**Student:** Oxygen atoms from a plasma enter a cylindrical SiO₂ hole of diameter $d$ = 100 nm, known to a standard uncertainty $\sigma_d$ = 2 nm. For five exposure times $t$ we have the depth $z$ at which the self-limiting oxidation of an adsorbed precursor is half complete. The values are made up for the exercise and rounded. Each depth has an independent standard uncertainty $\sigma_z$ = 50 nm, and the times count as error-free.

| $t$ (s) | 2 | 4 | 8 | 16 | 32 |
|---|---|---|---|---|---|
| $z$ (nm) | 920 | 2260 | 3450 | 4670 | 5990 |

How can I find the probability $s$ that an atom is lost in a wall collision when I don't know the flux of atoms?

**Lecturer:** From the way the depth grows with time, once we fix a model. The hole is semi-infinite, and its mouth receives a flux $\Gamma_0$ with a cosine angular distribution. Atoms fly straight from wall to wall. At each hit an atom is lost with probability $s$ and is otherwise re-emitted by the cosine law. We take $s$ to be small and the same on oxidized and unoxidized wall, and the flux $\Gamma$ onto the wall to be steady during an exposure. Oxidation is half complete where the fluence $\Gamma t$ reaches a fixed value $\Phi$.

**Student:** The one length in that model is $d$, yet the last front lies 60 diameters deep. Where does the longer length come from?

**Lecturer:** From many short flights, so start with one flight. Measure lengths in units of $d$. Two wall points separated by $U$ along the axis and by $\varphi$ in azimuth are a distance $\rho$ apart, with $\rho^2=U^2+\sin^2(\varphi/2)$. The line joining them makes the same angle $\theta$ with both normals, and $\cos\theta=\sin^2(\varphi/2)/\rho$. The cosine law gives the probability $\cos^2\theta/(\pi\rho^2)$ per unit receiving area, and the area element is $\tfrac12\,\mathrm d\varphi\,\mathrm dU$. The distribution of axial steps, or wall-to-wall kernel, is therefore

$$k(U)=\frac1{2\pi}\int_0^{2\pi}\frac{\sin^4(\varphi/2)\,\mathrm d\varphi}{[U^2+\sin^2(\varphi/2)]^2}=1-\frac{|U|\,(2U^2+3)}{2(1+U^2)^{3/2}}.$$

The probability of a step longer than $U\ge0$ in one chosen direction is

$$G(U)=\int_U^\infty k(U')\,\mathrm dU'=\frac{U^2+\tfrac12}{\sqrt{1+U^2}}-U.$$

Since $G(0)=\tfrac12$, the kernel is normalized. At large $U$, $G\simeq1/(8U^3)$ and $k\simeq3/(8U^4)$. Integration by parts gives

$$\langle U^2\rangle=4\int_0^\infty UG\,\mathrm dU=4\left[\frac{(1+U^2)^{3/2}-U^3}{3}-\frac{\sqrt{1+U^2}}{2}\right]_0^\infty=\frac23 .$$

In ordinary units the second moment is $2d^2/3$.

Now balance the flux at depth $X=z/d$. By reciprocity, the wall sees the mouth with the same weight $G(X)$ with which its own emission escapes, so

$$\Gamma(X)=\Gamma_0\,G(X)+(1-s)\int_0^\infty k(X-Y)\,\Gamma(Y)\,\mathrm dY. \tag{1}$$

**Student:** You can't expand $\Gamma$ in a Taylor series under that integral. With a tail $U^{-4}$, the fourth moment diverges.

**Lecturer:** I stop at second order, and Taylor's theorem with remainder then needs no moment beyond the second. Write $\Gamma=\Gamma_0f(\xi)$ with $\xi=\sqrt s\,X$. Take $f$ bounded and twice continuously differentiable for $\xi>0$, and let $s\to0$ at fixed $\xi$. The direct term and the part of the kernel cut off by the mouth are both of order $G\simeq s^{3/2}/(8\xi^3)$. The first moment vanishes by symmetry, which leaves

$$f=(1-s)\left[f+\frac s2\langle U^2\rangle f''\right]+o(s).$$

The terms of order $s$ give $f''=3f$. The bounded solution, with a constant amplitude $A$, is

$$\Gamma=A\,\Gamma_0\,e^{-z/\lambda},\qquad \lambda=\frac{d}{\sqrt{3s}}. \tag{2}$$

Because $\xi$ was held fixed, this describes the main part of the profile, at depths of order $\lambda$.

**Student:** Wouldn't a diffusion equation have done the same job?

**Lecturer:** With the right coefficient. A gas of density $n$ and mean speed $\bar v$ sends a flux $n\bar v/4$ onto the wall. Balancing diffusion along the hole against loss on its perimeter gives

$$\frac{\pi d^2}{4}\,D\,\frac{\mathrm d^2n}{\mathrm dz^2}=\pi d\,s\,\frac{n\bar v}{4},\qquad\text{so}\qquad\lambda^2=\frac{Dd}{s\bar v}.$$

This agrees with (2) for $D=d\bar v/3$, the Knudsen coefficient. The kernel has supplied the factor $1/3$, and the speed cancels from $\lambda$.

**Student:** The unknown flux is still there in (2).

**Lecturer:** It goes into the intercept. Setting $\Gamma t=\Phi$ gives

$$z=\lambda\ln\frac{t}{t_0},\qquad t_0=\frac{\Phi}{A\Gamma_0}.$$

Put $x_i=\ln(t_i/t_1)$, where $t_1$ is the shortest exposure, and let bars over $x$ and $z$ denote means over the $N=5$ points. Least squares gives

$$\lambda=\sum_i w_iz_i,\qquad w_i=\frac{x_i-\bar x}{S},\qquad S=\sum_i(x_i-\bar x)^2,\qquad \ln\frac{t_0}{t_1}=\bar x-\frac{\bar z}{\lambda}.$$

The times double, so $S=10(\ln2)^2$. We obtain $\lambda$ = 1811 nm and $t_0$ = 1.18 s. The squared residuals, divided by $\sigma_z^2$, sum to $\chi^2$ = 2.6 for three degrees of freedom. Inverting (2),

$s=d^2/(3\lambda^2)$ = 0.00102.

The data fix the combination $t_0$, but they do not separate $\Phi$ from $\Gamma_0$.

The plot below shows the five depths against the exposure time on a logarithmic axis, with the fitted line of slope $\lambda$ = 1811 nm. The other two lines are drawn for twice and half the inferred $s$ at the same $d$ and $t_0$; their slopes are smaller and larger by a factor $\sqrt2$, and both miss the data. A different flux would only shift a line sideways, which is why the slope gives $s$ without $\Gamma_0$.

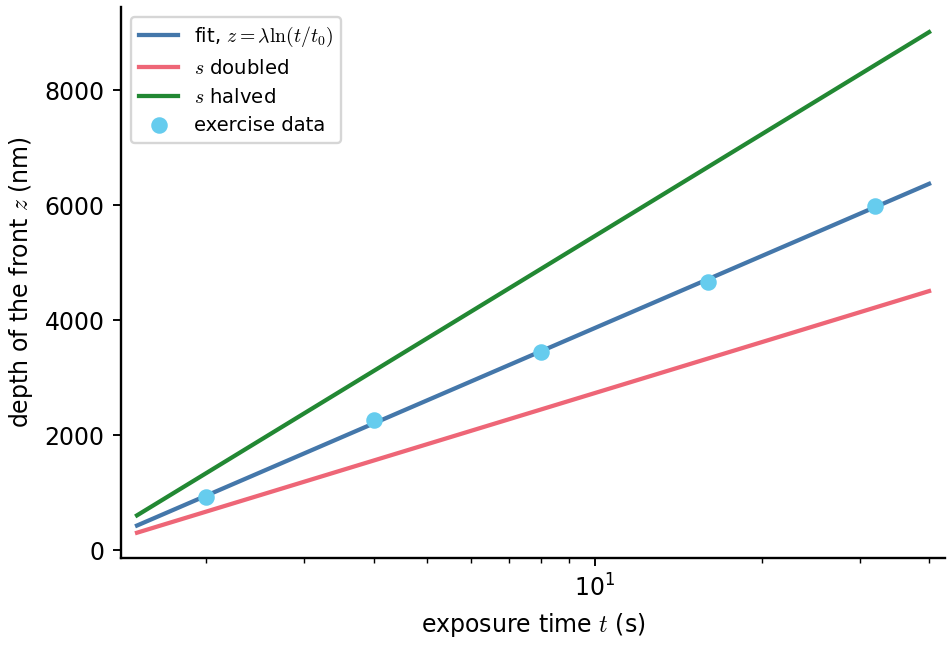

**Student:** Five points, and then you square the slope. How much of that number can I believe? And what if I misplaced the mouth, so that every depth is off by the same amount?

**Lecturer:** The weights sum to zero, so a common offset changes $t_0$ and leaves $\lambda$ alone. For the independent errors, $\lambda$ is linear in the depths, and therefore

$$\sigma_\lambda^2=\sigma_z^2\sum_iw_i^2=\frac{\sigma_z^2}{S},$$

which gives $\sigma_\lambda$ = 23 nm. To first order in the errors, $\delta s/s=2\,\delta d/d-2\,\delta\lambda/\lambda$. With the diameter measured independently of the depths,

$$\frac{\sigma_s}{s}=2\sqrt{\left(\frac{\sigma_d}{d}\right)^2+\left(\frac{\sigma_\lambda}{\lambda}\right)^2}.$$

The two ratios under the root are 2.0 % and 1.3 %, so $s$ is uncertain by 4.7 %.

For the intercept, $\delta t_0/t_0=-\delta\bar z/\lambda+\bar z\,\delta\lambda/\lambda^2$. The covariance of $\bar z$ and $\lambda$ is $\sigma_z^2\sum_iw_i/N=0$, hence

$$\left(\frac{\sigma_{t_0}}{t_0}\right)^2=\frac{\sigma_z^2}{\lambda^2}\left(\frac1N+\frac{\bar z^2}{\lambda^2S}\right),$$

and $\sigma_{t_0}$ = 0.03 s.

**Student:** Then I should read the depths more carefully to improve $s$.

**Lecturer:** The diameter contributes more, namely 72 % of the variance of $s$. Even with error-free depths, an uncertainty of 4.0 % would remain.

**Student:** I still distrust the exponential. The integral in (1) is positive, so $\Gamma\ge\Gamma_0G$, and that power law eventually exceeds any decaying exponential. Besides, our $s$ is finite. Couldn't the slope be biased?

**Lecturer:** Your inequality proves that (2) cannot be extended to arbitrary depth. To test the depths we used, solve (1) with the full kernel and the inferred $s$. Expand $\Gamma$ in the ten functions $e^{-a_mX}$, with $a_m=2^m d/\lambda$ and $m=-2,\dots,7$. Requiring the residual of (1) to be orthogonal to each of them on $X>0$ gives ten linear equations for the coefficients. Their solution yields

| $z$ (nm) | 920 | 2260 | 3450 | 4670 | 5990 |
|---|---|---|---|---|---|
| $\Gamma/\Gamma_0$ | 0.566 | 0.267 | 0.138 | 0.0707 | 0.0343 |

The exposure needed to bring the front to each depth is proportional to $1/\Gamma$. Fitting those exposures with the same straight-line formula returns a slope of 1810 nm, against 1811 nm from (2). The difference is smaller than $\sigma_\lambda$.

Over the measured range, from 0.51 to 3.3 decay lengths, the bias thus lies within the statistical error. Within this model the exercise data give a decay length of 1811 ± 23 nm and a loss probability of 0.00102 ± 5 × 10⁻⁵ per wall collision.